# Does the surplus set the floor? The no-new-loops assumption

**Student:** The claim is that an InSb layer on miscut GaAs with a Burgers imbalance keeps a residual threading density however thick it grows. Which premises go into that?

**Lecturer:** Take a model layer with two families of threading dislocations. Every line gets a line sense pointing toward the growing surface. With that convention one family has Burgers vector $+\mathbf b$ and density $\rho_+$, the other $-\mathbf b$ and $\rho_-$. Densities are per unit area of the growing surface, and $h$ is the thickness grown above a reference plane where the initial values are specified. If opposite lines annihilate in pairs and nothing else happens,

$$\frac{d\rho_+}{dh}=\frac{d\rho_-}{dh}=-K\rho_+\rho_- ,$$

with a constant $K$ that has the dimension of a length. The difference $\Delta=\rho_+-\rho_->0$ is then conserved.

**Student:** And the exponential?

**Lecturer:** Follow the ratio of the two densities:

$$\frac{d}{dh}\ln\frac{\rho_+}{\rho_-}=-K\rho_-+K\rho_+=K\Delta .$$

The ratio grows as $\exp(K\Delta h)$. Combine that with $\rho_+=\rho_-+\Delta$:

$$\rho_-(h)=\frac{\Delta}{(\rho_{+0}/\rho_{-0})\,e^{K\Delta h}-1}.$$

The minority vanishes as $h\to\infty$, so the total $T=\rho_++\rho_-=\Delta+2\rho_-$ tends to $\Delta$. For $\Delta=0$ and initial total $R$, the same rate law gives $T=R/(1+KRh/2)$, which falls as $2/(Kh)$ at large $h$.

**Student:** You said "nothing else happens". What if the layer is still relaxing strain above your reference plane? New dislocation half-loops would bring new threading lines.

**Lecturer:** That is the assumption to examine: no new loops above the reference plane. A half-loop has a misfit segment at the interface and two threading arms. Going around the loop, the line sense runs down one arm and up the other. With our convention, one arm therefore counts as $+\mathbf b$ and the other as $-\mathbf b$.

**Student:** Then I object to my own objection. Loops add equal numbers to both families, so $\Delta$ is still conserved. Shouldn't the floor stay at $\Delta$?

**Lecturer:** The first half is right, the second doesn't follow. Let $g$ be the number of loops added per unit area and unit thickness, constant in $h$, with arms that annihilate at the same $K$ as the older lines:

$$\frac{d\rho_\pm}{dh}=-K\rho_+\rho_-+g .$$

Subtracting the two equations leaves $\Delta$ conserved. But look at the ratio again:

$$\frac{d}{dh}\ln\frac{\rho_+}{\rho_-}=K\Delta-\frac{g\,\Delta}{\rho_+\rho_-}.$$

This is where the assumption enters. Without loops the right side is constant. With loops, the second term grows as the product $\rho_+\rho_-$ falls, and the ratio stops growing when $\rho_+\rho_-=g/K$. The minority no longer vanishes.

**Student:** So conservation of $\Delta$ gives a lower bound on the total, and it takes the absence of a source to make the total reach that bound?

**Lecturer:** Yes. Use the identity $T^2=\Delta^2+4\rho_+\rho_-$. Adding the two rate equations gives

$$\frac{dT}{dh}=2g-\frac K2\left(T^2-\Delta^2\right)=\frac K2\left(S^2-T^2\right),\qquad S=\sqrt{\Delta^2+\frac{4g}{K}} .$$

The stationary total is $S$, which exceeds $\Delta$ for any $g>0$.

**Student:** Can you solve it, or do we have to iterate?

**Lecturer:** It separates. For $T>S$ the equation says $\frac{d}{dh}\operatorname{arcoth}(T/S)=KS/2$. With initial total $R>S$,

$$T(h)=S\coth\varphi,\qquad \varphi=\frac{KSh}{2}+\operatorname{artanh}\frac SR .$$

Setting $g=0$ turns $S$ into $\Delta$ and recovers the total without loops. Call that total $T_a$ and define the fractional imbalance $\delta=\Delta/R$:

$$T_a=\Delta\coth\theta,\qquad \theta=\frac{K\Delta h}{2}+\operatorname{artanh}\delta .$$

This agrees with the earlier formula, because $\operatorname{artanh}\delta=\tfrac12\ln(\rho_{+0}/\rho_{-0})$.

**Student:** Good. Now the first correction in $g$.

**Lecturer:** To first order, $S=\Delta+2g/(K\Delta)$. We also need the response of $T$ to $S$ at fixed $R$ and $h$:

$$\frac{\partial T}{\partial S}=\coth\varphi-\frac{S}{\sinh^2\varphi}\left(\frac{Kh}{2}+\frac{R}{R^2-S^2}\right).$$

Evaluate this at $S=\Delta$ and multiply by the shift of $S$. The first correction to the total is

$$T_1=\frac{2g}{K\Delta}\left[\coth\theta-\frac{K\Delta h/2+\delta/(1-\delta^2)}{\sinh^2\theta}\right].$$

**Student:** Why not simply add the new arms? Two per loop, so $2gh$.

**Lecturer:** Linearise the equation for $T$ around $T_a$:

$$\frac{dT_1}{dh}=2g-K\,T_a\,T_1,\qquad T_1(0)=0 .$$

At $h=0$ the slope is $2g$, so your estimate has the right start. After that the second term removes lines. Since $K T_a=2\,d(\ln\sinh\theta)/dh$, the solution can be written as

$$T_1=2g\int_0^h\frac{\sinh^2\theta(h')}{\sinh^2\theta(h)}\,dh' .$$

The weight lies between 0 and 1 for $h'<h$, so $0<T_1<2gh$ for every $h>0$. At large $h$ the correction stops growing and tends to $2g/(K\Delta)$.

**Student:** That has $\Delta$ in the denominator. For a balanced layer it blows up.

**Lecturer:** The expansion does, the solution doesn't. The expansion of $S$ is in the parameter $4g/(K\Delta^2)$, which has to be small. For $\Delta=0$ go back to $S$ itself: the floor is $2\sqrt{g/K}$. So a steady source also ends the $1/h$ fall of the balanced layer.

**Student:** Then give me numbers for our layer. I want to know which of them you made up.

**Lecturer:** The imbalance is given: $\delta=$ 0.05, or 5 percent of the initial total. The miscut enters the model through this number. The final thickness above the reference plane is 10 µm. I assume an initial total density of 10¹⁰ cm$^{-2}$ and an annihilation constant $K$ of 100 nm. That makes $\Delta$ equal to 5.00 × 10⁸ cm$^{-2}$.

**Student:** And $g$? You can't just pick it to suit yourself.

**Lecturer:** Tie it to strain. Let the misfit segments of the new loops be parallel, each of length $L$, with an edge component $b_e$ in the interface and perpendicular to the segment. If $n$ loops per unit area have formed, the segment length per unit area is $nL$, so the mean spacing is $1/(nL)$. The strain relieved across the segments is $\varepsilon_r=nLb_e$. For relief that proceeds linearly up to thickness $H$,

$$g=\frac{n}{H}=\frac{\varepsilon_r}{b_eLH}.$$

I assume a relieved strain $\varepsilon_r$ of 0.002, an edge component of 0.2 nm and a segment length of 10 µm. The source is then 1.00 × 10¹¹ cm$^{-3}$, meaning loops per cm$^2$ of surface and per cm of thickness. The expansion parameter $4g/(K\Delta^2)$ comes to 0.160.

**Student:** So the results belong to this model, not to InSb as a material.

**Lecturer:** Correct. Here they are, with densities in cm$^{-2}$:

| $h$ (µm) | $T_a$, no new loops | $T_1$, first correction | $T_1/T_a$ (percent) | $T$, full solution |
|---|---|---|---|---|
| 2 | 9.99 × 10⁸ | 1.41 × 10⁷ | 1.41 | 1.01 × 10⁹ |
| 5 | 5.80 × 10⁸ | 2.84 × 10⁷ | 4.89 | 6.08 × 10⁸ |
| 10 | 5.06 × 10⁸ | 3.80 × 10⁷ | 7.50 | 5.43 × 10⁸ |

The relative correction rises from row to row.

**Student:** What would my naive count have given at the last thickness?

**Lecturer:** Your $2gH$ is 2.00 × 10⁸ cm$^{-2}$, against a first correction of 3.80 × 10⁷ cm$^{-2}$. In this model, annihilation removes most of what the loops add.

**Student:** And if growth continued with the same source?

**Lecturer:** The first-order floor is $\Delta+2g/(K\Delta)$, an increase of 8 percent over $\Delta$. The full expression $S$ gives an increase of 7.70 percent.

**Student:** That looks harmless. Why should I care about the assumption?

**Lecturer:** Because the formula you started from is for $\rho_-$, not for the total. Since $\Delta$ is unchanged, the whole correction is shared equally: each family gains $T_1/2$. At 10 µm the formula without loops predicts a minority of 3.07 × 10⁶ cm$^{-2}$. The solution with loops gives $(T-\Delta)/2$, which is 2.15 × 10⁷ cm$^{-2}$. Here the correction is larger than the term it corrects.

**Student:** Yet you still call it a first correction?

**Lecturer:** For the total, yes: there it is a small fraction of $T_a$. For the minority, the uncorrected term decays exponentially while the correction tends to $g/(K\Delta)$. At sufficient thickness the correction must win, however small $g>0$ is. The same thing shows in the ratio $\rho_+/\rho_-$. Without loops it reaches 164 at the last thickness and keeps growing. With loops it can't pass its stationary value $(S+\Delta)/(S-\Delta)$, which is 27.0 here.

The plot below shows the minority density $\rho_-$ against thickness, with and without loops, for $\delta=$ 0.05, an initial total of 10¹⁰ cm$^{-2}$, $K=$ 100 nm and, in the case with loops, $g=$ 1.00 × 10¹¹ cm$^{-3}$. The two curves start together, but without loops the minority keeps falling, while with loops it levels off towards $(S-\Delta)/2$.

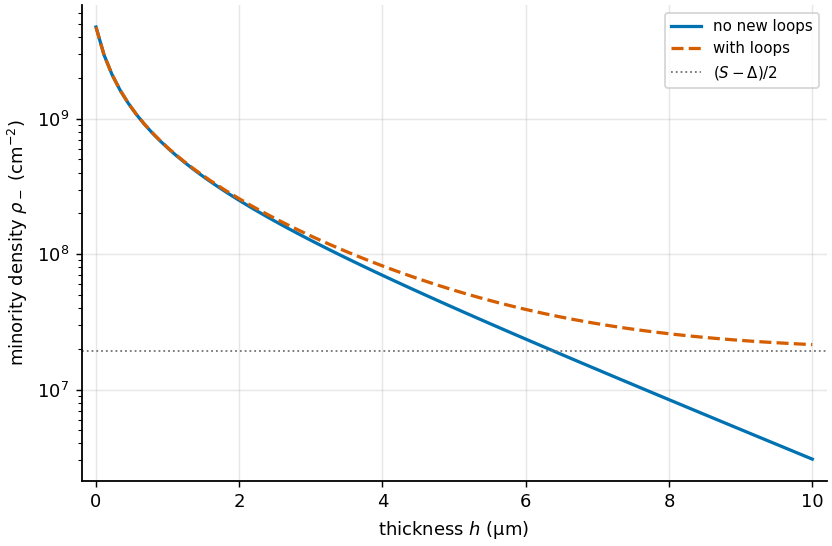

**Student:** Last attempt. Suppose relaxation stops at some thickness and growth goes on. Is the layer stuck with the higher floor?

**Lecturer:** No. Above that thickness $g=0$, and the original rate law applies again, with the densities reached there as new initial values. The loops never changed $\Delta$, so the total again tends to $\Delta$, and the excess decays exponentially at large thickness. The surplus fixes the final floor once the source is off; while a constant source runs, the floor is $\sqrt{\Delta^2+4g/K}$.